Bethe logarithm of a circular Rydberg state: where does ln 2 − 3/4 come from, and what is the value at n = 20?

Question

Take nonrelativistic hydrogen with an infinitely heavy point nucleus, in the circular state n = 20, l = n − 1 = 19. In atomic units (lengths in Bohr radii, energies in units of the hartree Eₕ), H = p²/2 + V with V = −1/r, and Eₙ = −1/(2n²). My definition of the Bethe logarithm is

ln k₀ = (n³/2) Σᵢ ωᵢ³ dᵢ² ln(2|ωᵢ|),  with ωᵢ = Eᵢ − Eₙ.

Here dᵢ² is the squared modulus of the matrix element of the position vector between the circular state and the state i. The sum includes the continuum, and states with ωᵢ = 0 contribute zero. The term of the one-loop self-energy that contains this logarithm is

ΔE = −[4α³/(3πn³)] Eₕ ln k₀,

with 1/α = 137.036 and Eₕ/h = 6.57968 × 10¹⁵ Hz.

(a) How do I show that n³ ln k₀ tends to ln 2 − 3/4 for l = n − 1, keeping the infinitely many intermediate states under control?

(b) What are ln k₀ and ΔE/h at n = 20, from this limit and from the sum itself?

Answer

The transitions n → n − 1 and n → n + 1 give −3/8 each, the transition n → n + 2 gives ln 2, and three sum rules confine everything else to order 1/n. Throughout, l = n − 1 and n ≥ 2.

1. Scaling and sum rules

Measure the transition energies in units of the level spacing dEₙ/dn = 1/n³, and define weights:

xᵢ = n³ωᵢ,  wᵢ = (n⁶/2) ωᵢ³dᵢ² = xᵢ³dᵢ²/(2n³).

Both are pure numbers, and wᵢ has the sign of xᵢ. The commutators [H, r] = −ip and [H, p] = i∇V, together with completeness, give

Σ ωᵢ²dᵢ² = ⟨p²⟩ = 1/n²,
Σ ωᵢ³dᵢ² = ½⟨∇²V⟩ = 2π|ψ(0)|² = 0,
Σ ωᵢ⁴dᵢ² = ⟨|∇V|²⟩ = ⟨r⁻⁴⟩.

The first line uses the virial theorem, and the second uses ψ(0) = 0 for l > 0. The radial probability density of the circular state is proportional to r^(2n) exp(−2r/n), so ⟨r⁻⁴⟩ = (2/n)⁴ (2n − 4)!/(2n)!. In the scaled variables,

Σ wᵢ/xᵢ = n/2,
Σ wᵢ = 0,
Σ wᵢxᵢ = 2n⁴/[(n − 1)(2n − 1)(2n − 3)].  (1)

Now split ln(2|ωᵢ|) = ln(2/n³) + ln|xᵢ|. The constant drops out because the weights add to zero, which leaves

B ≡ n³ ln k₀ = Σ wᵢ ln|xᵢ|.  (2)

2. Weights of the bound states

The dipole operator leads to l′ = n or l′ = n − 2. Summed over the magnetic sublevels of a final level (N, l′), the squared matrix element is d² = A D², where

A = n/(2n − 1) for l′ = n,
A = (n − 1)/(2n − 1) for l′ = n − 2,

and D = ∫ u(N,l′) r u(n,n−1) dr. All integrals run from 0 to ∞. The normalised reduced radial functions are

u(N,l′) = (1/N) √[q!/(N + l′)!] ρ^(l′+1) exp(−ρ/2) L(q,μ;ρ),

with ρ = 2r/N, q = N − l′ − 1 and μ = 2l′ + 1. The associated Laguerre polynomial L has degree q and the value (μ + q)!/(μ! q!) at ρ = 0. Its Laplace transform is

∫ ρ^μ exp(−sρ) L(q,μ;ρ) dρ = [(μ + q)!/q!] (s − 1)^q / s^(μ+q+1).

The integrand of D has s = (N + n)/(2n), with one more power of ρ for l′ = n and three more for l′ = n − 2. Apply −d/ds once or three times, and write a = N + n, b = N − n:

l′ = n, b ≥ 1:  D² = 4n²C a!/[(b − 1)! a⁴b⁴],
l′ = n − 2, b ≥ −1, b ≠ 0:  D² = C (a − 2)!/[(b + 1)! a²b²],  (3)

where

C = 2^(4n+3) n^(2n+3) N^(2n+4) b^(2b) / [(2n)! a^(2a)].

The scaled energy of the level is x = n(N² − n²)/(2N²), and its weight is w = x³AD²/(2n³).

Three levels will be needed separately. For N = n − 1, l′ = n − 2:

x₋ = −n(n − ½)/(n − 1)²,
w₋ = −n²(n − ½)/[4(n − 1)²] × [1 − 1/(2n − 1)²]^(2n).

For N = n + 1, l′ = n:

x₊ = n(n + ½)/(n + 1)²,
w₊ = n⁶/[4(n − ½)(n + ½)²(n + 1)²] × [1 − 1/(2n + 1)²]^(2n).

For N = n + 2, l′ = n:

x₂ = 2n(n + 1)/(n + 2)²,
w₂ = n⁶(n + ½)/[(n − ½)(n + 1)⁴(n + 2)²] × [1 − 1/(n + 1)²]^(2n).

3. A bound on whatever is left out

Since N ≥ l′ + 1, the level N = n − 1, l′ = n − 2 is the single coupled level below the initial one. Sum any finite set of levels that includes it, and call their contribution to (2) S. Then B = S + T, where every state in the remainder T, bound or continuum, has xᵢ > 0 and wᵢ ≥ 0.

Define three moments of the remaining states:

W = Σ′ wᵢ,  X = Σ′ wᵢxᵢ,  Y = Σ′ wᵢ/xᵢ.

Each follows from (1) by subtracting the levels already summed. The ratios wᵢ/W form a probability distribution, and the logarithm is concave. Jensen's inequality, applied to x and to 1/x, therefore gives

W ln(W/Y) ≤ T ≤ W ln(X/W).  (4)

With ln z ≤ z − 1 this implies

W − Y ≤ T ≤ X − W.  (5)

4. Part (a): the limit

Expand the three levels for large n:

x₋ = −1 − 3/(2n) + O(1/n²),  w₋ = −n/4 − 1/4 + O(1/n),
x₊ = 1 − 3/(2n) + O(1/n²),  w₊ = n/4 − 3/4 + O(1/n),
x₂ = 2 + O(1/n),  w₂ = 1 + O(1/n).

The downward step is slightly larger than the spacing 1/n³ and the upward step slightly smaller, so their logarithms have opposite signs. Their weights have opposite signs too, and the two terms add:

w₋ ln|x₋| → (−n/4)(3/(2n)) = −3/8,
w₊ ln x₊ → (n/4)(−3/(2n)) = −3/8.

The second harmonic has a weight smaller by a factor of order n, but its logarithm stays finite:

w₂ ln x₂ → ln 2.

For the remainder, the last sum in (1) expands as n/2 + 3/2 + O(1/n). Subtracting the three levels gives, up to terms of order 1/n,

W = 0 − (−n/4 − 1/4) − (n/4 − 3/4) − 1 = 0,
X = n/2 + 3/2 − (n/4 + 5/8) − (n/4 − 9/8) − 2 = 0,
Y = n/2 − (n/4 − 1/8) − (n/4 − 3/8) − 1/2 = 0.

All three moments are thus O(1/n), and by (5) so is T. Hence

n³ ln k₀ = ln 2 − 3/4 + O(1/n),  (6)

with ln 2 − 3/4 = -0.0568528.

5. Part (b): numbers for n = 20

The prefactor of the energy shift, expressed as a frequency, is

4α³Eₕ/(3πn³h) = 1.3564 × 10⁵ Hz.

The limit (6) then gives

ln k₀ ≈ −7.107 × 10⁻⁶,  ΔE/h ≈ 0.964 Hz.

For the sum itself, start with the closed forms of the three levels:

N = 19:  x = -1.08033,  w = -5.26141,  w ln|x| = -0.40654
N = 21:  x = 0.92971,  w = 4.32316,  w ln|x| = -0.31511
N = 22:  x = 1.73554,  w = 0.65274,  w ln|x| = 0.35987

They add to S = -0.36178. The sum rules leave W = 0.28551, X = 0.83539 and Y = 0.10368, so (4) places T between 0.2892 and 0.3065. At this n the remainder is larger than |B| and has to be kept. The resulting bracket is

-0.0726 ≤ B ≤ -0.0553.

To narrow it, use (3) to move all bound levels with N ≤ 60, for both values of l′, into S. This gives

S = -0.065583,
W = 3.865 × 10⁻⁴,  X = 0.004049,  Y = 3.767 × 10⁻⁵.

Inequality (4), which now covers the higher bound levels and the whole continuum, yields

-0.064683 ≤ B ≤ -0.064675.

Take the midpoint and half-width of this interval and divide by n³:

ln k₀(20, 19) = −8.0849 × 10⁻⁶ ± 5.0 × 10⁻¹⁰.

The corresponding shift is upward:

ΔE/h = −(1.3564 × 10⁵ Hz) × (−8.0849 × 10⁻⁶) = 1.097 Hz.

At n = 20, the limit ln 2 − 3/4 therefore underestimates both |ln k₀| and this shift by 12 %.

How quickly does B = n³ ln k₀ approach its limit as n grows, with l = n − 1? The plot shows the two bounds on B that (4) gives with three levels summed, and the midpoint of the much narrower interval obtained with all bound levels up to N = n + 40. The three-level bracket closes with increasing n, while B rises towards ln 2 − 3/4 from below, with a gap that shrinks roughly as 1/n, in agreement with (6).

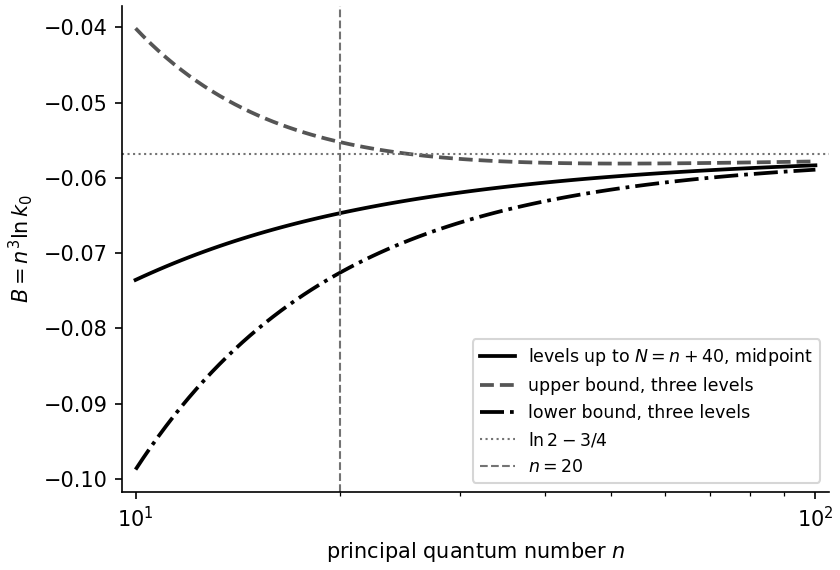

